Density window for semiconducting nanotube networks

1. What I want to fix

I have a flat network of nanotubes, part metallic and part semiconducting, lying between two contacts. I look for the areal densities n at which the network connects the contacts while its metallic tubes alone do not. At such a density every connecting path contains at least one semiconducting tube, so the gate can interrupt it.

2. Premises and conventions

(a) Each tube is a straight stick of length L and zero width. All tubes have the same length.

(b) The stick centres form a homogeneous Poisson process with density n, counted in tubes per unit area. The number of centres in a region of area A is then Poisson distributed with mean nA, and counts in disjoint regions are independent.

(c) The orientation θ of each stick is uniform on 0 ≤ θ < π and independent of the other sticks and of the positions.

(d) Each tube is metallic with probability f and semiconducting with probability 1 − f, where 0 < f < 1. The label is independent of position, orientation and the labels of the other tubes.

(e) In the on state every tube conducts. In the off state the metallic tubes conduct and the semiconducting tubes do not. Every crossing has a finite resistance, whatever the two tube types are.

(f) The network fills a square of side W, with contacts along two opposite edges. Parts of tubes outside the square are cut away. A set of tubes spans if it contains a chain in which each tube crosses the next, the first touches one contact and the last touches the other. "Large network" means the limit W/L → ∞.

(g) I take the percolation threshold of this stick model as given. With η = nL² and η_c = 5.64, the probability of spanning tends to 0 for η < η_c and to 1 for η > η_c as W/L → ∞. In terms of density the threshold is

n_c = η_c/L² = 5.64/L².

The form of this expression follows from (a) to (c). If I measure all lengths in units of L, the sticks have length 1 and their density becomes nL². For a large network nL² is then the one remaining parameter of the geometry, so the threshold must be a fixed value of nL².

By (e), a voltage between the contacts drives a current exactly when the conducting tubes span, because all resistances along a spanning chain are finite and without such a chain there is no closed route. The electrical question has become a geometrical one.

3. When do two sticks cross?

I place a test stick on the x axis, from x = −L/2 to x = L/2, well inside the square. A second stick has its centre at (x, y) and makes the angle θ with the first, 0 < θ < π. Its points are

(x + s cos θ, y + s sin θ), with −L/2 ≤ s ≤ L/2.

It meets the x axis where y + s sin θ = 0, that is at s = −y/sin θ. This value of s belongs to the stick if

|y| ≤ (L/2) sin θ.

The meeting point has the abscissa x − y cos θ/sin θ. It lies on the test stick if

|x − y cos θ/sin θ| ≤ L/2.

Both conditions together describe a parallelogram of allowed centres. For fixed y the allowed x fill an interval of length L. The allowed y fill an interval of length L sin θ. The area of the parallelogram is therefore

a(θ) = L · L sin θ = L² sin θ.

Parallel sticks, θ = 0, have probability zero and do not contribute.

4. Mean number of crossings per tube

Conditioning a Poisson process on a stick at a given place leaves the other sticks distributed as before (Slivnyak's theorem). The relative angle between the test stick and any other stick is again uniform on an interval of length π, by (c).

I describe each of the other sticks by the triple (x, y, θ). These triples form a Poisson process with density n/π per unit area and unit angle. The sticks that cross the test stick are the triples inside the set found in section 3, so their number is Poisson distributed. Its mean is

B = (n/π) ∫₀^π a(θ) dθ
  = (nL²/π) ∫₀^π sin θ dθ
  = (nL²/π) [−cos θ]₀^π
  = 2nL²/π.

I can check the average over angles without placing one stick on the axis. For two independent orientations u and v, the mean of |sin(u − v)| is

(1/π²) ∫₀^π du [∫₀^u sin(u − v) dv + ∫_u^π sin(v − u) dv].

The first inner integral is 1 − cos u. The second is 1 − cos(π − u) = 1 + cos u. Their sum is 2 for every u, so the mean is 2π/π² = 2/π, as before.

Three consequences are useful later.

First, the number of crossings is Poisson distributed, so a tube has no crossing at all with probability exp(−B).

Second, each crossing belongs to two tubes. The number of crossings per unit area is therefore

X = nB/2 = n²L²/π.

Third, inserting nL² = η_c gives the mean number of crossings per tube at the threshold:

B_c = 2η_c/π = 3.59.

The value of B_c comes from the threshold in (g). The crossing count by itself does not supply η_c.

5. The metallic tubes form a network of the same kind

I now need the statistics of the metallic tubes alone. Take a region in which the mean number of tubes is μ = nA. The probability of finding m metallic and s semiconducting tubes there is the Poisson probability of m + s tubes, times the binomial probability of the labels:

P(m, s) = e^(−μ) μ^(m+s)/(m+s)! · (m+s)!/(m! s!) · f^m (1 − f)^s.

The factor (m+s)! cancels. I split the exponential as e^(−μ) = e^(−fμ) e^(−(1−f)μ) and distribute the powers of μ:

P(m, s) = [e^(−fμ) (fμ)^m/m!] · [e^(−(1−f)μ) ((1 − f)μ)^s/s!].

This is a product of two Poisson distributions. The metallic count has mean fμ, the semiconducting count has mean (1 − f)μ, and the two are independent.

Counts in disjoint regions stay independent, because both the tubes and their labels are independent from region to region. The labels also do not depend on orientation, so the metallic tubes keep the uniform distribution of angles. Their length is still L.

The metallic tubes thus satisfy premises (a) to (c) with n replaced by fn. The semiconducting tubes satisfy them with n replaced by (1 − f)n.

It follows that a metallic tube has on average

B_m = 2fnL²/π = fB

crossings with other metallic tubes.

6. The window

Premise (g) applies to the metallic tubes with the density fn. In a large network they span if fnL² > η_c and do not span if fnL² < η_c. Their threshold, expressed in the total density, is

n = η_c/(fL²) = n_c/f.

Since f < 1, this lies above n_c.

I call S the event that all tubes together span, and M the event that the metallic tubes alone span. A spanning chain of metallic tubes is also a spanning chain of the whole network, so M is contained in S. The probability of the wanted situation is therefore a plain difference:

P(S and not M) = P(S) − P(M).

As W/L → ∞ there are three cases.

n < n_c: P(S) → 0 and P(M) → 0. The difference tends to 0, and the network does not conduct.

n_c < n < n_c/f: P(S) → 1 and P(M) → 0. The difference tends to 1. The network conducts in the on state and is interrupted in the off state.

n > n_c/f: P(S) → 1 and P(M) → 1. The difference tends to 0. The network conducts in both states.

The result is

n_c < n < n_c/f, with n_c = 5.64/L².

It rests on premises (a) to (g). The two end values themselves are left out, because (g) makes no statement at η = η_c.

In terms of crossings per tube the same window reads

B_c < B < B_c/f,

since B is proportional to n. In terms of crossings per unit area it reads

η_c²/(πL²) < X < η_c²/(πf²L²),

since X is proportional to n². A count of crossings in a known area therefore places a network in the window if L and f are known.

7. What changes if mixed crossings block

Premise (e) lets current pass between a metallic and a semiconducting tube. I now replace it by the opposite case: mixed crossings carry no current, and crossings between tubes of the same type conduct as before.

A conducting chain then consists of one type of tube. The semiconducting tubes have density (1 − f)n and span for (1 − f)n > n_c. The metallic tubes still span for fn > n_c. The network conducts without a metallic spanning path for

n_c/(1 − f) < n < n_c/f.

This interval is not empty if 1/(1 − f) < 1/f, that is if f < 1/2. The upper edge is unchanged, and the lower edge has moved up by the factor 1/(1 − f).

8. Choosing a density inside the window

I return to premise (e) as first stated. I want the density that tolerates the largest relative error in either direction. The factor by which n exceeds the lower edge is n/n_c. The factor by which it stays below the upper edge is n_c/(fn). I maximise the smaller of the two.

The first factor rises with n and the second falls. The smaller one is largest where they are equal:

n/n_c = n_c/(fn), so n² = n_c²/f and n* = n_c/√f.

Both factors then equal 1/√f. The density n* is the geometric mean of the two edges.

Setting the two factors equal places n* midway between the edges n_c and n_c/f on a logarithmic density axis, drawn here against the metallic fraction f with all densities divided by n_c, so that L drops out. The window narrows as f grows. If mixed crossings block, its lower edge n_c/(1 − f) rises with f and meets the upper edge at f = 1/2, where that window closes.

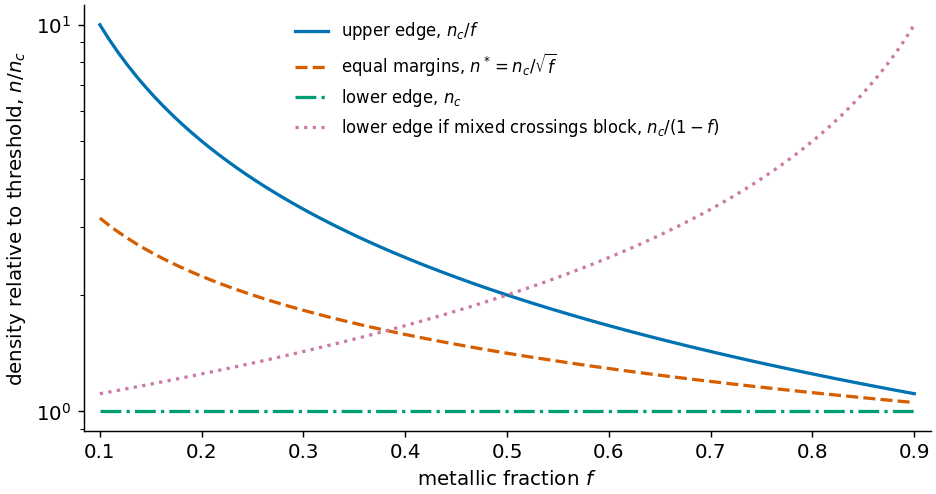

Suppose n* was chosen for a length L, but all tubes come out with another common length L′. The network stays in the window if

η_c < n* L′² < η_c/f.

With n* = η_c/(√f L²) this becomes

√f < (L′/L)² < 1/√f, so f^(1/4) < L′/L < f^(−1/4).

The tolerance in length is the square root of the tolerance in density, because the threshold depends on nL².

A wrong metallic fraction f′ can be treated in the same way. At n = n* the metallic tubes do not span if f′n* < n_c, which gives f′ < √f.

9. Numerical illustration: tubes of 5 μm grown by chemical vapour deposition

I model the grown layer by the premises above, with L = 5 μm for every tube and an assumed metallic fraction f = 0.33. The numbers below are those of this model.

Lower edge:
n_c = 5.64/(5 μm)² = 0.226 μm⁻² = 2.26 × 10⁷ cm⁻².

Upper edge:
n_c/f = 0.684 μm⁻² = 6.84 × 10⁷ cm⁻².

The window is therefore

0.226 μm⁻² < n < 0.684 μm⁻².

The density with equal relative margins is

n* = n_c/√f = 0.393 μm⁻²,

and it may be wrong by a factor of up to 1.74 in either direction.

At n* I find for the crossings:

mean crossings per tube: B = 6.25
crossings per unit area: X = 1.23 μm⁻²
tubes without any crossing: 0.193 %
metallic crossings per metallic tube: fB = 2.06

The last number is above 1 and below B_c = 3.59. A metallic tube thus meets more than one other metallic tube on average, and still the metallic tubes do not span the large network.

If the density is held at n* and the common tube length changes, the network stays in the window for lengths between 3.79 μm and 6.60 μm. If the length is right and the metallic fraction is not, the fraction must stay below 0.574.

With blocking mixed crossings the lower edge rises to n_c/(1 − f) = 0.337 μm⁻². This is still below n*, so in this model the chosen density lies in the window for both kinds of mixed crossing.